\section*{Question: where do the factor 3 and the dispersion of the two-level $\beta(-2\omega;\omega,\omega)$ come from?}

An electron in an asymmetric semiconductor quantum well occupies the lower subband $g$. Light of angular frequency $\omega$, polarised along the growth axis, couples it to the upper subband $e$, which lies $\hbar\omega_0>0$ higher. Let $\mu_{ab}$ be the matrix elements of the dipole component along that axis, and let the induced dipole be written as a power series, $p=\mu_{gg}+\alpha E+\beta E^2$. I would like to derive
\begin{equation}
\beta(-2\omega;\omega,\omega)=\frac{3|\mu_{ge}|^2(\mu_{ee}-\mu_{gg})}{(\hbar\omega_0)^2}\,
\frac{\omega_0^4}{(\omega_0^2-\omega^2)(\omega_0^2-4\omega^2)} .
\label{result}
\end{equation}
How does this follow from the sum over states of second-order density-matrix theory? Is there a second derivation that does without the density matrix? And what does each one assume?

\section*{Answer}

\subsection*{Conventions}

The Hamiltonian is $H=H_0-\hat\mu E(t)$, with $H_0|a\rangle=W_a|a\rangle$ and $\omega_{ab}=(W_a-W_b)/\hbar$. For an excited state $n$, write $\omega_n=\omega_{ng}$. The field is $E(t)=E_0\cos\omega t$. Since $\cos^2\omega t=\tfrac12(1+\cos2\omega t)$, the power-series convention defines $\beta(-2\omega;\omega,\omega)$ through
\begin{equation}
p_{2\omega}(t)=\tfrac12\beta E_0^2\cos2\omega t
=\tfrac14\beta E_0^2\left(e^{-2i\omega t}+e^{2i\omega t}\right)
\label{convention}
\end{equation}
for real $\beta$. In general, $\tfrac14\beta E_0^2$ is the coefficient of $e^{-2i\omega t}$. If the quadratic term is written $\tfrac12\beta'E^2$ instead, then $\beta'=2\beta$ and the 3 in \eqref{result} becomes a 6.

I also use the shifted dipole $\bar\mu=\hat\mu-\mu_{gg}$, for which $\bar\mu_{gg}=0$, and the abbreviation $\Delta\mu=\mu_{ee}-\mu_{gg}=\bar\mu_{ee}$.

\subsection*{Route 1: density matrix and sum over states}

The density matrix obeys $i\hbar\,\dot\rho=[H_0-\hat\mu E(t),\rho]$ and starts as $\rho^{(0)}=|g\rangle\langle g|$. At order $k$, the part oscillating as $e^{-ik\omega t}$ comes from using the $e^{-i\omega t}$ half of the field $k$ times. Write this part as $(E_0/2\hbar)^k\,r^{(k)}e^{-ik\omega t}$. The equation of motion then gives
\begin{equation}
(\omega_{ab}-k\omega)\,r^{(k)}_{ab}=[\hat\mu,r^{(k-1)}]_{ab},\qquad r^{(0)}=|g\rangle\langle g| .
\label{recursion}
\end{equation}
The field is switched on slowly as $e^{\eta t}$. This replaces $\omega$ by $\omega+i\eta$ in \eqref{recursion} and excludes free oscillations. The limit $\eta\to0^+$ is taken at the end.

\textbf{First order.} The nonzero elements connect $g$ with excited states:
\begin{equation}
r^{(1)}_{ng}=A_n=\frac{\mu_{ng}}{\omega_n-\omega},\qquad
r^{(1)}_{gn}=B_n=\frac{\mu_{gn}}{\omega_n+\omega}.
\label{first}
\end{equation}

\textbf{Second order.} Let $m$ and $n$ run over excited states. The commutator elements between $g$ and $m$ are
\begin{equation}
[\hat\mu,r^{(1)}]_{mg}=\sum_n\bar\mu_{mn}A_n,\qquad
[\hat\mu,r^{(1)}]_{gm}=-\sum_nB_n\bar\mu_{nm}.
\end{equation}
The terms with $\mu_{gg}$ have turned $\hat\mu$ into $\bar\mu$. Between two excited states,
\begin{equation}
[\hat\mu,r^{(1)}]_{mn}=\mu_{mg}B_n-A_m\mu_{gn}
=\frac{\mu_{mg}\mu_{gn}(\omega_{mn}-2\omega)}{(\omega_m-\omega)(\omega_n+\omega)} .
\end{equation}
The factor $\omega_{mn}-2\omega$ cancels against the left side of \eqref{recursion}. The second-order elements are therefore
\begin{equation}
r^{(2)}_{mg}=\frac{\sum_n\bar\mu_{mn}A_n}{\omega_m-2\omega},\quad
r^{(2)}_{gm}=\frac{\sum_nB_n\bar\mu_{nm}}{\omega_m+2\omega},\quad
r^{(2)}_{mn}=A_mB_n,\quad
r^{(2)}_{gg}=-\sum_nA_nB_n .
\label{second}
\end{equation}
The trace of $r^{(2)}$ vanishes, so $\mathrm{Tr}(\hat\mu r^{(2)})=\mathrm{Tr}(\bar\mu r^{(2)})$, and the $gg$ element drops out of the latter.

The coefficient of $e^{-2i\omega t}$ in $p$ is $(E_0/2\hbar)^2\,\mathrm{Tr}(\bar\mu r^{(2)})$. Setting it equal to $\tfrac14\beta E_0^2$ gives the sum over states
\begin{equation}
\begin{split}
\beta=\frac1{\hbar^2}\sum_{m,n\neq g}\Bigg[
&\frac{\mu_{gm}\bar\mu_{mn}\mu_{ng}}{(\omega_m-2\omega)(\omega_n-\omega)}
+\frac{\mu_{gn}\bar\mu_{nm}\mu_{mg}}{(\omega_n+\omega)(\omega_m-\omega)}\\
&+\frac{\mu_{gn}\bar\mu_{nm}\mu_{mg}}{(\omega_n+\omega)(\omega_m+2\omega)}\Bigg].
\end{split}
\label{sos}
\end{equation}
For $N$ independent, identical electrons per unit volume, each driven by the macroscopic field, the polarisation $P=\varepsilon_0\chi^{(2)}E^2$ has
\begin{equation}
\chi^{(2)}(-2\omega;\omega,\omega)=\frac{N}{\varepsilon_0}\,\beta(-2\omega;\omega,\omega),
\label{chi}
\end{equation}
with all three tensor indices along the growth axis.

\textbf{Two levels.} Now keep $m=n=e$. Every numerator in \eqref{sos} becomes $|\mu_{ge}|^2\Delta\mu$, so $\beta=|\mu_{ge}|^2\Delta\mu\,S/\hbar^2$ with
\begin{equation}
S=\frac1{(\omega_0-2\omega)(\omega_0-\omega)}+\frac1{(\omega_0+\omega)(\omega_0-\omega)}
+\frac1{(\omega_0+\omega)(\omega_0+2\omega)} .
\label{S}
\end{equation}
Over the common denominator $(\omega_0^2-\omega^2)(\omega_0^2-4\omega^2)$ the numerator is
\begin{equation}
(\omega_0+\omega)(\omega_0+2\omega)+(\omega_0^2-4\omega^2)+(\omega_0-\omega)(\omega_0-2\omega)=3\omega_0^2 .
\end{equation}
Hence
\begin{equation}
S=\frac{3\omega_0^2}{(\omega_0^2-\omega^2)(\omega_0^2-4\omega^2)},
\label{Sclosed}
\end{equation}
which is \eqref{result}. The 3 counts the three terms of \eqref{S}, each of which tends to $1/\omega_0^2$ as $\omega\to0$.

The three terms start out equal, but as $\omega$ rises towards $\omega_0/2$ the first comes to dominate the sum, while the second grows only slightly and the third falls. The figure shows the terms of \eqref{S}, in the order written there, and their sum $S$ against $\omega/\omega_0$ at fixed $\omega_0$, below the two-photon resonance.

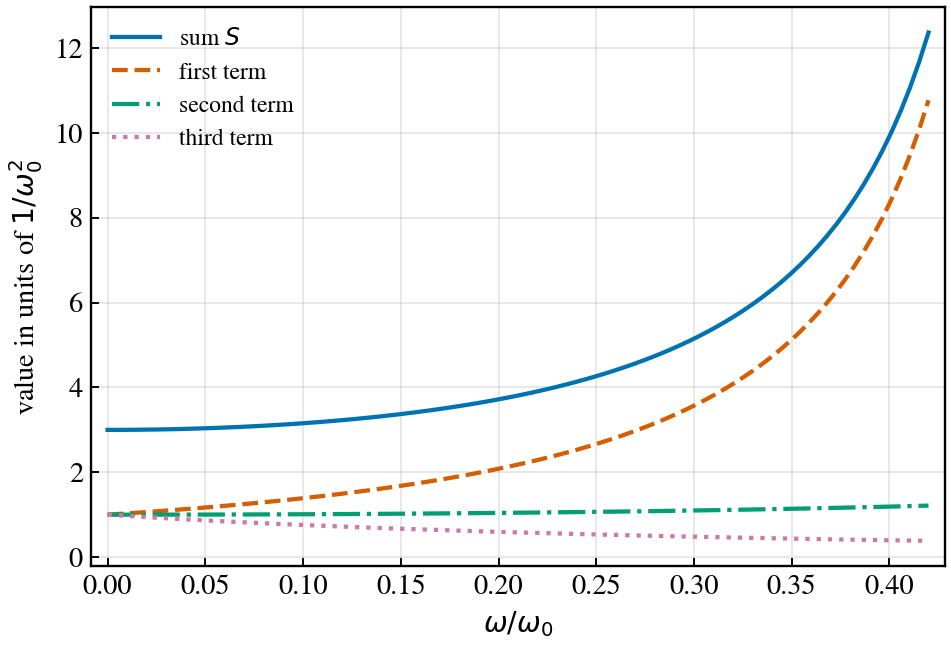

\subsection*{Route 2: third-order shift of a quasienergy}

This route computes an energy and differentiates it. Add a probe field at the second harmonic:
\begin{equation}
E(t)=E_1\cos\omega t+E_2\cos2\omega t .
\end{equation}
The Hamiltonian now has period $T=2\pi/\omega$. By Floquet's theorem there are solutions $e^{-i\epsilon t/\hbar}u(t)$ with $u(t+T)=u(t)$ and
\begin{equation}
Ku=\epsilon u,\qquad K=H(t)-i\hbar\,\partial_t .
\end{equation}
$K$ is Hermitian for the scalar product $\frac1T\int_0^T\langle u|v\rangle\,dt$, so time-independent perturbation theory and the Hellmann--Feynman theorem apply to it.

\textbf{From quasienergy to dipole.} Take the state that goes over into $|g\rangle$ at zero field, normalised to one. Then
\begin{equation}
\frac{\partial\epsilon}{\partial E_2}=-\frac1T\int_0^Tp(t)\cos2\omega t\,dt=-\tfrac12P_2,
\end{equation}
where $P_2$ is the coefficient of $\cos2\omega t$ in $p(t)$. With the phases of $|g\rangle$ and $|e\rangle$ chosen so that $\mu_{ge}$ is real, $K$ is unchanged by complex conjugation combined with $t\to-t$. For a nondegenerate state $p(t)$ is then even in time and has no $\sin2\omega t$ part. At $E_2\to0$, convention \eqref{convention} requires $P_2=\tfrac12\beta E_1^2$ to lowest order. The quasienergy must therefore contain the term
\begin{equation}
\epsilon^{(3)}=-\tfrac14\,\beta\,E_1^2E_2 .
\label{target}
\end{equation}

\textbf{Removing $\mu_{gg}$.} Replacing $\hat\mu$ by $\bar\mu$ adds the number $\mu_{gg}E(t)$ to $H$. Because $E(t)$ has zero mean, this multiplies $u$ by a periodic phase and leaves $\epsilon$ unchanged. The perturbation can thus be taken as $V=-\bar\mu E(t)$.

\textbf{Third order.} The unperturbed eigenfunctions $|a\rangle e^{in\omega t}$, written $|a,n\rangle$, have eigenvalues $W_a+n\hbar\omega$. $V$ changes $n$ by $\pm1$ with element $-\tfrac12\bar\mu_{ab}E_1$, and by $\pm2$ with element $-\tfrac12\bar\mu_{ab}E_2$. Starting from $|g,0\rangle$, whose diagonal element of $V$ is zero,
\begin{equation}
\epsilon^{(3)}=\sum_{n,m}\frac{\langle g,0|V|e,m\rangle\langle e,m|V|e,n\rangle\langle e,n|V|g,0\rangle}
{\hbar^2(\omega_0+m\omega)(\omega_0+n\omega)} .
\end{equation}
The intermediate states all belong to $e$ because $\bar\mu_{gg}=0$. A term in $E_1^2E_2$ needs two steps of size 1 and one of size 2 that add up to zero. There are six such sequences:
\begin{center}
\begin{tabular}{lll}
steps & $(n,m)$ & denominator$/\hbar^2$\\
$+1,+1,-2$ & $(1,2)$ & $(\omega_0+\omega)(\omega_0+2\omega)$\\
$-2,+1,+1$ & $(-2,-1)$ & $(\omega_0-2\omega)(\omega_0-\omega)$\\
$+1,-2,+1$ & $(1,-1)$ & $(\omega_0+\omega)(\omega_0-\omega)$\\
$-1,-1,+2$ & $(-1,-2)$ & $(\omega_0-\omega)(\omega_0-2\omega)$\\
$+2,-1,-1$ & $(2,1)$ & $(\omega_0+2\omega)(\omega_0+\omega)$\\
$-1,+2,-1$ & $(-1,1)$ & $(\omega_0-\omega)(\omega_0+\omega)$
\end{tabular}
\end{center}
Each product of matrix elements equals $-\tfrac18\mu_{ge}^2\Delta\mu\,E_1^2E_2$, and each denominator occurs twice. The sum is
\begin{equation}
\epsilon^{(3)}=-\frac{\mu_{ge}^2\Delta\mu}{4\hbar^2}E_1^2E_2
\left[\frac1{(\omega_0-\omega)(\omega_0-2\omega)}+\frac1{\omega_0^2-\omega^2}+\frac1{(\omega_0+\omega)(\omega_0+2\omega)}\right].
\end{equation}
The bracket has numerator $3\omega_0^2$ over $(\omega_0^2-\omega^2)(\omega_0^2-4\omega^2)$. Comparison with \eqref{target} gives
\begin{equation}
\beta=\frac{3\mu_{ge}^2\Delta\mu}{\hbar^2}\,\frac{\omega_0^2}{(\omega_0^2-\omega^2)(\omega_0^2-4\omega^2)},
\end{equation}
which is \eqref{result} again.

\subsection*{Check in a static field}

With $W_g=0$ and the dipole $\bar\mu$, the lower eigenvalue in a constant field $E$ is
\begin{equation}
W(E)=\frac{\hbar\omega_0-\Delta\mu E}2-\sqrt{\frac{(\hbar\omega_0-\Delta\mu E)^2}4+|\mu_{ge}|^2E^2}
=-\frac{|\mu_{ge}|^2E^2}{\hbar\omega_0}-\frac{|\mu_{ge}|^2\Delta\mu E^3}{(\hbar\omega_0)^2}+\dots
\end{equation}
The $E^2$ term of $-dW/dE$ has the coefficient $3|\mu_{ge}|^2\Delta\mu/(\hbar\omega_0)^2$, the $\omega\to0$ limit of \eqref{result}.

\subsection*{What each route assumes}

\textbf{Both routes} assume dipole coupling to a field uniform over the electron, lowest order in that field, no damping, and two levels in the final formula. Both need $\omega_0\neq\omega$ and $\omega_0\neq2\omega$.

\textbf{Route 1} assumes that the electron starts in $|g\rangle$ and that the field is switched on slowly. Up to \eqref{sos} it allows any number of discrete levels and complex matrix elements.

\textbf{Route 2} assumes a strictly periodic field and an electron in the Floquet state that grows out of $|g\rangle$. The nondegenerate perturbation theory used here also requires that $\omega_0/\omega$ is not an integer. Two levels and a real $\mu_{ge}$ enter from the start.

\textbf{Equation \eqref{chi}} further assumes independent electrons that share the same $\omega_0$ and $\mu_{ab}$ and feel the macroscopic field.

\subsection*{Numbers for a model well}

Take light of wavelength 10600 nm and a model well with these assumed parameters: $\hbar\omega_0=$ 0.30 eV, $|\mu_{ge}|/e=$ 1.2 nm, $\Delta\mu/e=$ 0.8 nm and $N=$ 10¹⁷ cm$^{-3}$. Here $e$ is the elementary charge, and the growth axis points so that $\Delta\mu>0$.

The photon energy is 0.117 eV. Twice this is 0.234 eV, which is below $\hbar\omega_0$, so both factors in the denominator of \eqref{result} are positive and $\beta$ has the sign of $\Delta\mu$. In units of $1/\omega_0^2$ the three terms of \eqref{S} are 7.44, 1.18 and 0.404; the first, which contains the two-photon denominator $\omega_0-2\omega$, is the largest.

The static value is $\beta(0)=$ 6.15 × 10⁻⁴⁵ C\,m$^3$\,V$^{-2}$. The dispersion factor 3.01 raises it to $\beta(-2\omega;\omega,\omega)=$ 1.85 × 10⁻⁴⁴ C\,m$^3$\,V$^{-2}$. Equation \eqref{chi} then gives $\chi^{(2)}=$ 2.09 × 10⁻¹⁰ m/V for the model well.